# Oscillating wall shear on a wafer: a wrong attempt with $f$ in place of $\omega$

## The wrong attempt

**Lecturer:** The attempt you have brought is wrong. It puts the frequency in hertz where the angular frequency belongs, and this spoils both the layer thickness and the wall stress. State your premises first, so that we can test the answer against them.

**Student:** A flat, rigid wafer is fixed in the plane $y=0$, and liquid fills $y>0$. The bath is concentrated sulfuric acid driven at a frequency $f$ of 750 kHz, so the period $T=1/f$ is 1333 ns. I represent the acid by a model liquid with an assumed density $\rho$ of 1800 kg/m³ and an assumed dynamic viscosity $\mu$ of 0.02 Pa s. Its kinematic viscosity $\nu=\mu/\rho$ is then 1.11 × 10⁻⁵ m²/s. Far from the wafer the liquid moves along $x$ with velocity

$$u_\infty=U\cos\theta,\qquad \theta=\frac{2\pi t}{T}=2\pi ft,$$

and I assume an amplitude $U$ of 0.1 m/s. The thicknesses and stresses that follow belong to this model.

**Lecturer:** What do you assume about the flow?

**Student:** The liquid is Newtonian and incompressible, with constant properties, and it does not slip at the wall. I replace the sound field by its local velocity, taken as uniform along the wafer. The flow is laminar, parallel to the wall and periodic in time. With a velocity $u(y,t)$ the convective term vanishes, and the Navier–Stokes equation becomes

$$\rho\frac{\partial u}{\partial t}=-\frac{\partial p}{\partial x}+\mu\frac{\partial^2u}{\partial y^2}.$$

There is no motion normal to the wall, so the gradient $\partial p/\partial x$ of the pressure is the same at every height. The outer flow fixes it through $-\partial p/\partial x=\rho\,du_\infty/dt$. The velocity deficit $w=u_\infty-u$ therefore obeys

$$\frac{\partial w}{\partial t}=\nu\frac{\partial^2w}{\partial y^2},\qquad w(0,t)=U\cos\theta,\qquad w(\infty,t)=0. \tag{1}$$

The wall stress is the force per area that the liquid exerts on the wafer along $+x$. It is $\tau=\mu\,\partial u/\partial y=-\mu\,\partial w/\partial y$, taken at $y=0$.

**Lecturer:** So far everything follows. Now give the four lines of the wrong attempt.

**Student:** I write the deficit with a complex amplitude,

$$w=\mathrm{Re}\left[W(y)\,e^{i\theta}\right],\qquad W(0)=U,\qquad W(\infty)=0. \tag{A}$$

I replace the time derivative by $i$ times the frequency,

$$ifW=\nu W''. \tag{B, wrong}$$

I take the decaying solution,

$$W=Ue^{-(1+i)y/\delta_\times},\qquad \delta_\times=\sqrt{2\nu/f}. \tag{C, wrong}$$

Its slope at the wall gives

$$\tau=\tau_\times\cos(\theta+\pi/4),\qquad \tau_\times=U\sqrt{\rho\mu f}. \tag{D, wrong}$$

With the cross marking a wrong result, the thickness $\delta_\times$ is 5.44 µm and the stress amplitude $\tau_\times$ is 520 Pa.

## The symptom

**Student:** But I checked it. The thickness is a length and the stress is a force per area. Both boundary conditions hold. The product $\tau_\times\delta_\times$ equals $\sqrt2\,\mu U$, so the two results agree with each other. What more can you ask?

**Lecturer:** Take any positive length $d$ and form the profile and its wall stress,

$$w_d=Ue^{-y/d}\cos(\theta-y/d),\qquad \tau_d=\frac{\sqrt2\,\mu U}{d}\cos(\theta+\pi/4). \tag{2}$$

Your answer is the case $d=\delta_\times$. Every member of this family has the right dimensions, meets both boundary conditions and gives the product $\sqrt2\,\mu U$. None of your checks can select $d$, because none of them compares inertia with viscous force.

**Student:** Then give me a check that does.

**Lecturer:** Use the momentum that the liquid lacks because the wall holds it back. Per area of wafer it is

$$M=\rho\int_0^\infty w\,dy.$$

Multiply equation (1) by $\rho$ and integrate over $y$. The slope of $w$ vanishes far from the wall, so

$$\frac{dM}{dt}=-\mu\left.\frac{\partial w}{\partial y}\right|_{y=0}=\tau. \tag{3}$$

Over any interval, the impulse delivered to the wafer must equal the growth of the momentum deficit. Work out both for the profile (2).

**Student:** The integral over height is the real part of $Ue^{i\theta}d/(1+i)$, which gives

$$M=\frac{\rho Ud}{\sqrt2}\cos(\theta-\pi/4).$$

The stress is positive from $\theta=-3\pi/4$ to $\theta=\pi/4$, an interval of length $T/2$. In that interval $M$ climbs from its minimum to its maximum, so it changes by

$$\Delta M=\sqrt2\,\rho Ud.$$

The mean of a cosine over its positive half cycle is $2/\pi$, so the impulse per area is

$$J=\frac{\sqrt2\,\mu U}{d}\cdot\frac{2}{\pi}\cdot\frac{T}{2}=\frac{\sqrt2\,\mu UT}{\pi d}.$$

With $d=\delta_\times$, I get 0.00139 Pa s for $\Delta M$ and 2.21 × 10⁻⁴ Pa s for $J$. They ought to be equal, but their ratio is 6.28.

**Lecturer:** That is the symptom. Your liquid loses more momentum than the wafer receives.

**Student:** Could the assumed viscosity be to blame? It is a round number that I chose myself.

**Lecturer:** Form the ratio in symbols:

$$\frac{\Delta M}{J}=\frac{\pi fd^2}{\nu}. \tag{4}$$

For $d^2=2\nu/f$ it equals $2\pi$. The viscosity, density, amplitude and frequency have all dropped out, so no choice of them repairs the balance. What remains is the number of radians in one cycle.

## The faulty line

**Student:** Line (C) solves line (B), and line (D) is the slope of line (C). That leaves (A) or (B).

**Lecturer:** Line (A) is sound, since it has the period and the boundary values of the problem. The fault is in (B). By the chain rule,

$$\frac{\partial}{\partial t}e^{i\theta}=i\,\frac{d\theta}{dt}\,e^{i\theta}=i\,2\pi f\,e^{i\theta}.$$

The factor is $i\omega$, where $\omega=2\pi f$ is the angular frequency, here 4.71 × 10⁶ rad/s. You made the inertial term too small by a factor of $2\pi$. If you insert your profile into equation (1), the left side is $2\pi$ times the right side at every height and time.

**Student:** A radian is dimensionless, so hertz and radians per second are both inverse seconds. Why may I not use either?

**Lecturer:** Their common dimension is the reason your dimensional check passed. They count different things: $f$ counts cycles per second and $\omega$ counts radians per second. The rule that $e^{i\theta}$ has the derivative $ie^{i\theta}$ requires $\theta$ in radians, so the time derivative brings down the rate in radians.

**Student:** Then I redefine the phase as $\theta=ft$. Line (B) becomes correct, and the momentum balances.

**Lecturer:** It balances for a different drive. The function $\cos(ft)$ repeats after a time $2\pi/f$, so its frequency is $f/2\pi$, or 119 kHz. Your numbers are the correct ones for the model liquid at that frequency, whereas the problem specifies 750 kHz.

**Student:** One more objection. The layer has no sharp edge, so its thickness is a matter of definition. Why can I not call $\delta_\times$ the thickness?

**Lecturer:** You may give that name to any multiple of the decay length, provided that the profile stays unchanged. You put $\delta_\times$ into the exponent, where it sets the slope at the wall. The slope fixes a force on the wafer, and a force cannot depend on a choice of names. We define the thickness $\delta$ as the height over which the amplitude of the deficit falls by a factor of $e$.

## The mended derivation

**Student:** I keep line (A) and replace line (B) by

$$i\omega W=\nu W''.$$

The general solution is $W=C_1e^{-ky}+C_2e^{ky}$ with $k^2=i\omega/\nu$. Since $(1+i)^2=2i$, the root with positive real part is $k=(1+i)/\delta$, where

$$\boxed{\delta=\sqrt{\frac{2\nu}{\omega}}=\sqrt{\frac{\nu}{\pi f}}} \tag{5}$$

Decay far from the wall requires $C_2=0$, and no slip requires $C_1=U$. Subtracting the deficit from the outer velocity gives

$$u(y,t)=U\left[\cos\omega t-e^{-y/\delta}\cos(\omega t-y/\delta)\right]. \tag{6}$$

Its gradient is

$$\frac{\partial u}{\partial y}=\frac{\sqrt2\,U}{\delta}\,e^{-y/\delta}\cos\left(\omega t-\frac{y}{\delta}+\frac{\pi}{4}\right). \tag{7}$$

At the wall I multiply by $\mu$ and use $\sqrt2\,\mu/\delta=\sqrt{\rho\mu\omega}$:

$$\boxed{\tau=\tau_0\cos(\omega t+\pi/4),\qquad \tau_0=U\sqrt{\rho\mu\omega}=U\sqrt{2\pi\rho\mu f}} \tag{8}$$

For the model liquid, $\delta$ is 2.17 µm and $\tau_0$ is 1300 Pa.

**Lecturer:** Now repeat the check that failed.

**Student:** With $d^2=\nu/(\pi f)$, the ratio (4) is one. Both $\Delta M$ and $J$ come to 5.53 × 10⁻⁴ Pa s. But equation (8) says that the stress leads the outer velocity by 45°. It peaks $T/8$, or 167 ns, earlier. How can it come before the flow that causes it?

**Lecturer:** The pressure gradient drives both of them. The driving force per volume is

$$-\frac{\partial p}{\partial x}=\rho\frac{du_\infty}{dt}=\rho U\omega\cos(\omega t+\pi/2).$$

The outer velocity lags this force by $\pi/2$, and the wall stress lags it by $\pi/4$. The stress therefore follows the driving force and still leads the velocity by $\pi/4$. Equations (5) to (8) hold under the premises you stated: periodic, laminar, parallel flow of an incompressible Newtonian liquid, uniform along a fixed flat wall without slip.

## The size of the error

**Student:** Dividing my first results by the mended ones gives

$$\frac{\delta_\times}{\delta}=\sqrt{2\pi},\qquad \frac{\tau_\times}{\tau_0}=\frac{1}{\sqrt{2\pi}}.$$

For the model of the acid at 750 kHz the comparison is this:

| Quantity | Wrong attempt | Mended | Wrong divided by mended |
|---|---|---|---|
| Layer thickness (µm) | 5.44 | 2.17 | 2.51 |
| Stress amplitude (Pa) | 520 | 1300 | 0.399 |
| Momentum change $\Delta M$ (Pa s) | 0.00139 | 5.53 × 10⁻⁴ | 2.51 |
| Impulse $J$ (Pa s) | 2.21 × 10⁻⁴ | 5.53 × 10⁻⁴ | 0.399 |
| Phase lead (degrees) | 45 | 45 | 1 |

My thickness was too large by 151 percent, and my stress was too small by 60.1 percent.

**Lecturer:** The factors contain no property of the liquid and no frequency. They cancel when you compare two liquids or two frequencies, so such a comparison would have hidden the slip, as the phase did.

**Student:** One error goes up and the other goes down. Might they cancel in the flow at the height of a small particle?

**Lecturer:** Take the flow without the particle, at an assumed height of 50 nm. With $\eta=y/d$, the velocity amplitude belonging to the profile (2) is

$$\hat u=U\left|1-e^{-(1+i)\eta}\right|=U\sqrt{1-2e^{-\eta}\cos\eta+e^{-2\eta}}.$$

The mended thickness gives 3.22 mm/s and yours gives 1.29 mm/s, a fraction 0.402 of it. As $\eta\to0$, the ratio $\hat u/y$ tends to $\sqrt2\,U/d$, which is the stress amplitude divided by $\mu$. Your thick layer and your weak stress are the same error: the velocity change is spread over too great a height.

The mended curve leaves the wall $\sqrt{2\pi}$ times as steeply as yours in this plot of $\hat u$ against height, drawn for the model liquid with $f$ at 750 kHz and $U$ at 0.1 m/s. Both curves overshoot $U$ slightly and then return toward it. Yours is the same curve stretched in height by that factor, with a thickness of 5.44 µm in place of 2.17 µm.

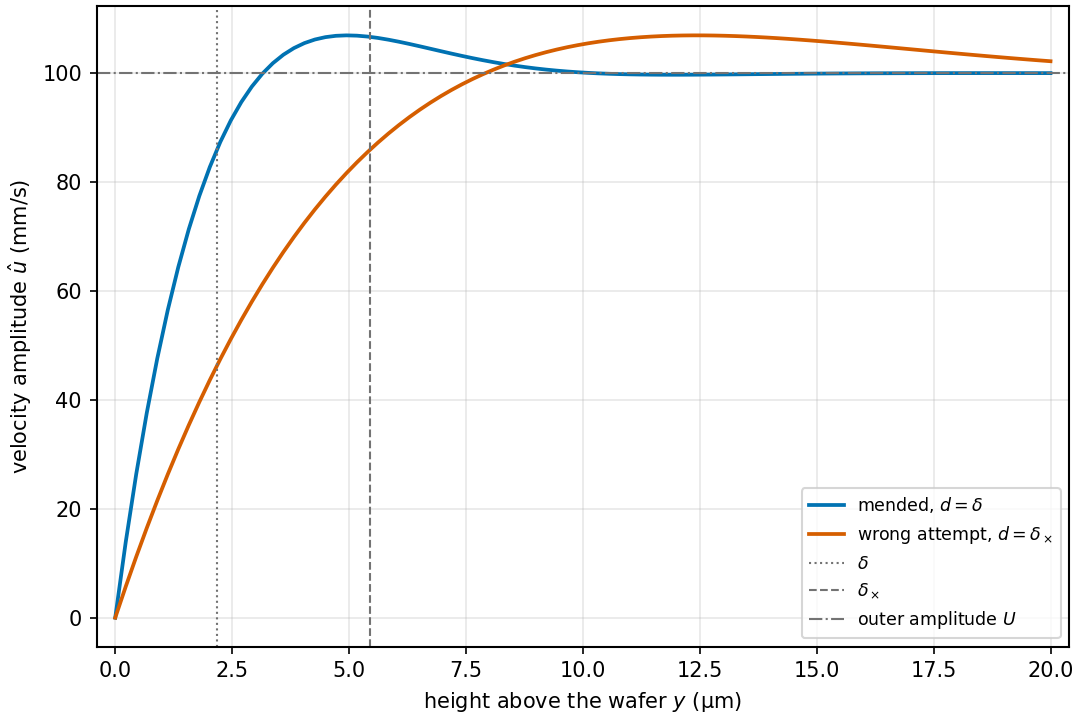

**Student:** At least a low estimate of the stress is cautious. If I design with it, I get enough shear.

**Lecturer:** Assume a cleaning criterion that demands a stress amplitude $\tau_c$ of 1000 Pa. Your formula rejects the present drive, although the mended stress exceeds the demand. You would raise the velocity amplitude to $\tau_c/\sqrt{\rho\mu f}$, or 0.192 m/s, when $\tau_c/\sqrt{\rho\mu\omega}$, or 0.0768 m/s, suffices. The wafer would then carry a stress amplitude of 2510 Pa. Use equation (7) to find the viscous dissipation that goes with it.

**Student:** The dissipation per volume is $\mu(\partial u/\partial y)^2$. The squared cosine averages to $1/2$ over a period, so the mean power per area of wafer is

$$P=\int_0^\infty\frac{\mu U^2}{\delta^2}\,e^{-2y/\delta}\,dy=\frac{\mu U^2}{2\delta}.$$

The sufficient amplitude dissipates 27.1 W/m², and mine would dissipate 171 W/m². Designing with $f$ in place of $\omega$ loads the wafer with $\sqrt{2\pi}$ times the intended stress and dissipates $2\pi$ times the necessary power in the layer.